# Switching between one and two confined lamellar periods

A lamellar block copolymer film lies between a substrate and a rigid capping film, which together fix a uniform thickness $h$. The smallest model of the switch from $n$ to $n+1$ periods compares two states: two chain layers ($n=1$) and four chain layers ($n=2$).

## Model and conventions

The premises are:

- The lamellae lie parallel to the walls, and block A covers both walls.
- A chain layer of thickness $d_i$ contains one sharp A/B interface, with energy $\gamma$ per area. Neighbouring layers meet with like blocks, so one period $L$ consists of two layers.
- Each chain is a linear spring that spans its layer and stores $\tfrac12 k d_i^2$.
- The melt is incompressible. With chain volume $v$, a layer holds $d_i/v$ chains per area.

Block A at both walls requires an even number of layers, $m=2n$. The wall energy is then the same for every $n$ and is left out. The remaining energy per area is

$$E=m\gamma+\frac{k}{2v}\sum_{i=1}^{m}d_i^3,\qquad \sum_{i=1}^{m} d_i=h .$$

**Equal layers have the lowest energy.** Write $d_i=\bar d+u_i$ with $\bar d=h/m$ and $\sum u_i=0$. Then

$$\sum_i d_i^3=m\bar d^3+\sum_i u_i^2\,(2\bar d+d_i).$$

The last sum is positive unless all $u_i$ vanish, so $d_i=h/m$.

**The bulk period sets the scale.** In bulk, the energy per volume is $\gamma/d+kd^2/(2v)$. Its minimum lies at $d_0^3=\gamma v/k$, which gives $L_0=2d_0$ and $k/v=8\gamma/L_0^3$. The minimum value is $3\gamma/L_0$.

## Two states, solved

Inserting equal layers and $k/v$ gives

$$\frac{E_1}{\gamma}=2+\left(\frac{h}{L_0}\right)^3,\qquad
\frac{E_2}{\gamma}=4+\frac14\left(\frac{h}{L_0}\right)^3 .$$

The second period costs two more interfaces but cuts the stretching energy to a quarter. Setting $E_1=E_2$ gives $\tfrac34(h/L_0)^3=2$, hence

$$h_1^*=L_0\left(\frac83\right)^{1/3},\qquad E_1=E_2=\frac{14}{3}\gamma .$$

For $L_0=$ 10 nm the switch lies at $h_1^*=$ 13.87 nm. There the period drops from 13.9 nm to 6.93 nm. One thickness on either side shows the order of the states:

| $h$ (nm) | $E_1/\gamma$ | $E_2/\gamma$ | Lower state |
|---|---|---|---|
| 13 | 4.20 | 4.55 | one period |
| 13.87 | 4.67 | 4.67 | degenerate |
| 15 | 5.38 | 4.84 | two periods |

## Comparison with the general statement

For $n$ periods the same steps give

$$\frac{E_n}{\gamma}=2n+\frac{1}{n^2}\left(\frac{h}{L_0}\right)^3 .$$

A bulk sample with the same number of chains per area has energy $3\gamma h/L_0$. Dividing by it, with $\lambda=h/(nL_0)$, gives the energy relative to bulk:

$$\varepsilon_n=\frac{\lambda^2}{3}+\frac{2}{3\lambda}.$$

The first term is stretching and the second is interfacial energy. At $\lambda=1$ the sum is 1. At $h_1^*$ both states have $\varepsilon=$ 1.122.

The film thickness $h$ is varied in the plot of $\varepsilon_1$ and $\varepsilon_2$, with $L_0=$ 10 nm held fixed. Each curve touches the bulk value 1 where its period equals $L_0$ and rises on either side. The curves cross at $h_1^*$, where the single period is stretched and the two periods are compressed relative to bulk.

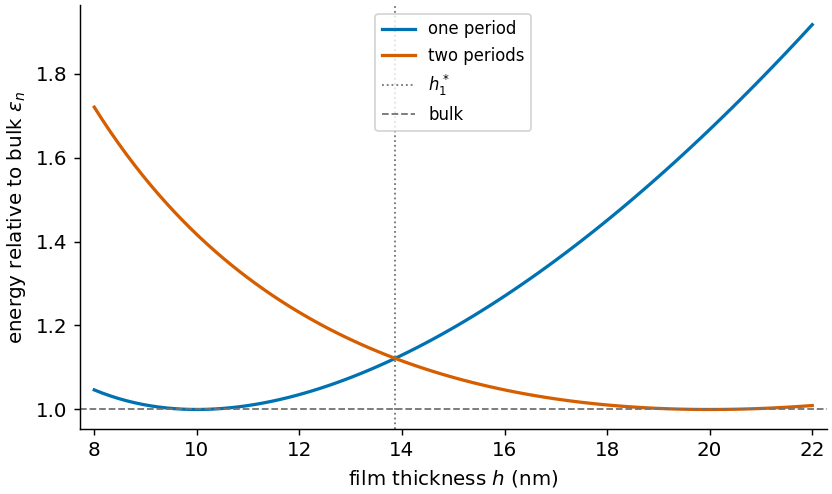

The difference between neighbouring states is

$$\frac{E_{n+1}-E_n}{\gamma}=2-\frac{2n+1}{n^2(n+1)^2}\left(\frac{h}{L_0}\right)^3 ,$$

and it vanishes at

$$\boxed{h_n^*=L_0\left[\frac{2n^2(n+1)^2}{2n+1}\right]^{1/3}}$$

For $n=1$ the bracket is $8/3$, so the two-state model reproduces the general formula exactly.

No third state intervenes. At fixed $h$, the factor $(2n+1)/[n^2(n+1)^2]=1/n^2-1/(n+1)^2$ falls as $n$ grows, so the energy difference rises with $n$. Where it is zero, it is negative for all smaller $n$ and positive for all larger $n$. The two degenerate states therefore lie below every other parallel state with $n\ge1$.

## Why the switch is not at the midpoint

With $p=n+\tfrac12$, the result becomes

$$h_n^*=pL_0\left(1-\frac{1}{4p^2}\right)^{2/3}.$$

The bracket is smaller than 1, so the switch lies below the midpoint $(n+\tfrac12)L_0$. Expansion for large $p$ gives a leading shift of $-L_0/(6p)$. For the same $L_0$:

| Switch | $h_n^*$ (nm) | Midpoint (nm) |
|---|---|---|
| 1 → 2 | 13.87 | 15.00 |
| 2 → 3 | 24.33 | 25.00 |
| 3 → 4 | 34.52 | 35.00 |
| 4 → 5 | 44.63 | 45.00 |

To target $n$ periods with $n\ge2$, choose $h$ between $h_{n-1}^*$ and $h_n^*$. For two periods this window runs from 13.87 nm to 24.33 nm, a width of 10.46 nm. It describes the lowest-energy state under the premises listed above.